# Statistical error of a trap energy from a finite noise trace

## Statement

A two-state electron trap in a small transistor has mean capture time $t_c$ (spent empty) and mean emission time $t_e$ (spent filled). Its energy $E$ relative to the Fermi level $E_F$ is found from the filled fraction $\hat p$ of a record of length $t_r$:

$$\hat E-E_F=kT\ln\frac{1-\hat p}{\hat p}.$$

For a long record the standard error is

$$\boxed{\sigma_E=kT\sqrt{\frac{2(t_c+t_e)}{t_r}}=kT\sqrt{\frac{2}{n}}},\qquad n=\frac{t_r}{t_c+t_e}\gg1,$$

where $n$ is the mean number of capture-emission cycles.

The premises are stationary Markov switching, continuous observation without misread states, a known temperature $T$, and $t_c/t_e=e^{x}$ with $x=(E-E_F)/kT$. Any degeneracy factor is absorbed in $E$.

## Numbers at 400 K and 10000 cycles

The dwell times are assumed model parameters: $t_c=$ 30 ms and $t_e=$ 10 ms.

| Quantity | Value |
|---|---|
| Thermal energy $kT$ | 34.5 meV |
| Standard error $\sigma_E$ | 0.487 meV |
| $\sigma_E$ with 100 cycles | 4.87 meV |
| Cycles needed for $\sigma_E=$ 0.1 meV | 2.38 × 10⁵ |
| Record length $t_r$ | 400 s |
| Level position $E-E_F$ | 37.9 meV |

The first four rows do not depend on the assumed times.

## Dimensional analysis

The quantities $\sigma_E$, $kT$, $t_c$, $t_e$ and $t_r$ contain two dimensions, energy and time. Hence $\sigma_E/kT=\Phi(n,t_c/t_e)$. The proof below gives $\Phi\to\sqrt{2/n}$: at fixed $n$ the asymmetry of the trap drops out.

## Proof

Let $p=t_e/(t_c+t_e)$ be the mean occupancy. A trap filled at time zero is filled at time $s$ with probability $P(s)$, where

$$\frac{dP}{ds}=\frac{1-P}{t_c}-\frac{P}{t_e},\qquad P=p+(1-p)e^{-s/\tau},\qquad \tau=\frac{t_ct_e}{t_c+t_e}.$$

The autocovariance of the occupancy is therefore $p(P-p)=p(1-p)e^{-s/\tau}$. Averaging over the record gives

$$\operatorname{Var}\hat p=\frac{2}{t_r^2}\int_0^{t_r}(t_r-s)\,p(1-p)e^{-s/\tau}ds=p(1-p)\,g(u),$$

$$g(u)=\frac2u\left[1-\frac{1-e^{-u}}u\right],\qquad u=\frac{t_r}{\tau}=\frac{n}{p(1-p)}.$$

Since $p=1/(1+e^x)$, $|dp/dE|=p(1-p)/kT$. Linear error propagation gives

$$\sigma_{\rm lin}=kT\sqrt{\frac{g(u)}{p(1-p)}}.$$

For large $u$, $g\to2/u$, and $\sigma_{\rm lin}\to kT\sqrt{2/n}$. The condition $n\gg1$ makes the fluctuations of $\hat p$ small against both $p$ and $1-p$, as the linear step requires. ∎

## Limits and crossovers

**Record length.** Expanding $g$ gives the propagated spread

$$\sigma_{\rm lin}\simeq\begin{cases}kT\sqrt{2/n}\,\left(1-\dfrac{\tau}{2t_r}\right),&t_r\gg\tau,\\ \dfrac{kT}{\sqrt{p(1-p)}}\left(1-\dfrac{t_r}{6\tau}\right),&t_r\ll\tau.\end{cases}$$

The leading forms meet at $t_r=2\tau$, which is 15 ms in the model. The short form describes the spread of $\hat p$ expressed in energy units. It is not the error of $\hat E$, because a record without a transition has $\hat p=0$ or $1$ and gives an infinite $\hat E$. The energy estimate thus needs $n\gg1$, a stronger condition than $t_r\gg\tau$ because $u\ge4n$.

**Number of cycles.** Let the record instead stop after exactly $n$ full cycles. The total empty and filled times are then independent gamma variables of shape $n$, and the logarithm of each has variance $\psi_1(n)=\sum_{k\ge n}k^{-2}$. Hence

$$\sigma_E=kT\sqrt{2\psi_1(n)}\simeq kT\sqrt{\frac2n}\left(1+\frac1{4n}\right)\quad(n\gg1),$$

while $n=1$ gives $\pi kT/\sqrt3$. The exact form gives 1.14 $kT$ at $n=2$ and 0.889 $kT$ at $n=3$. Since $\psi_1(n)$ falls with $n$, the error is below the thermal energy for $n\ge3$. For 10000 cycles the relative correction is 2.50 × 10⁻⁵.

The exact error lies above the long-record form $kT\sqrt{2/n}$, by 28 % at $n=1$, and the two curves merge as $n$ grows. Both are plotted in units of $kT$ against the number of full cycles at which the record stops, with the exact form continued smoothly between whole $n$. In these units neither curve depends on the temperature or the dwell times.

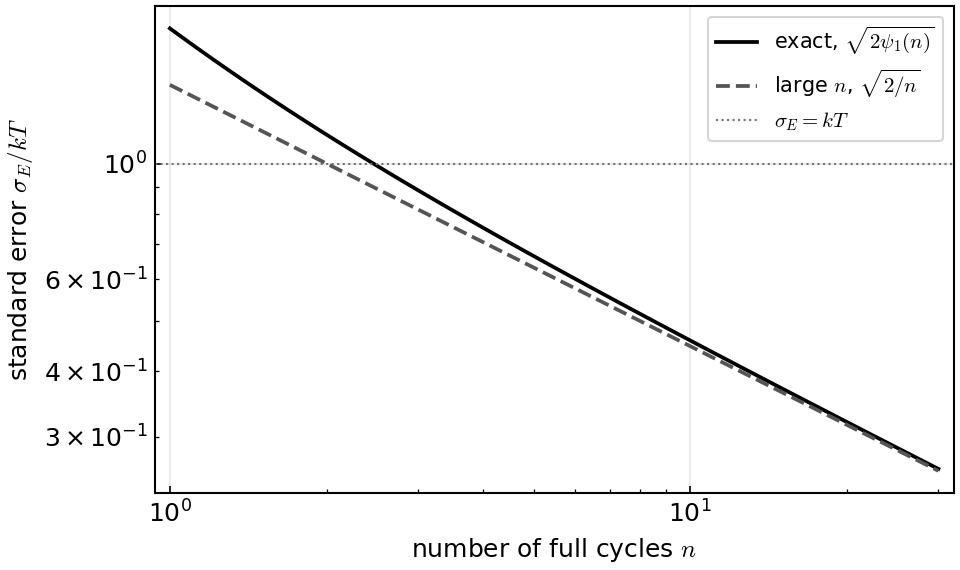

**Dwell times.** At fixed $t_r$, with $n\gg1$, the longer time governs:

$$\sigma_E\simeq kT\sqrt{\frac{2t_e}{t_r}}\left(1+\frac{t_c}{2t_e}\right)\quad(t_c\ll t_e).$$

Exchanging $t_c$ and $t_e$ gives the opposite limit. The crossover is $t_c=t_e$, where $E=E_F$.

**Temperature.** At fixed $n$, $\sigma_E\propto T$. At fixed $t_r$, take a model level at $E=E_F$ with $t_c=t_e=\tau_0e^{B/kT}$ and constant $\tau_0$ and $B$. While $n\gg1$,

$$\sigma_E=2kT\sqrt{\frac{\tau_0}{t_r}}\,e^{B/2kT},\qquad \frac{d\ln\sigma_E}{d\ln T}=1-\frac{B}{2kT}.$$

For $kT\gg B$ the error is $2kT\sqrt{\tau_0/t_r}\,(1+B/2kT)$. For $kT\ll B$ the logarithmic slope is $-B/2kT$ with the correction $+1$. The crossover is the minimum at $kT=B/2$. With an assumed $B=$ 0.6 eV the slope at 400 K is −7.70, so heating at fixed record length lowers the error in this model.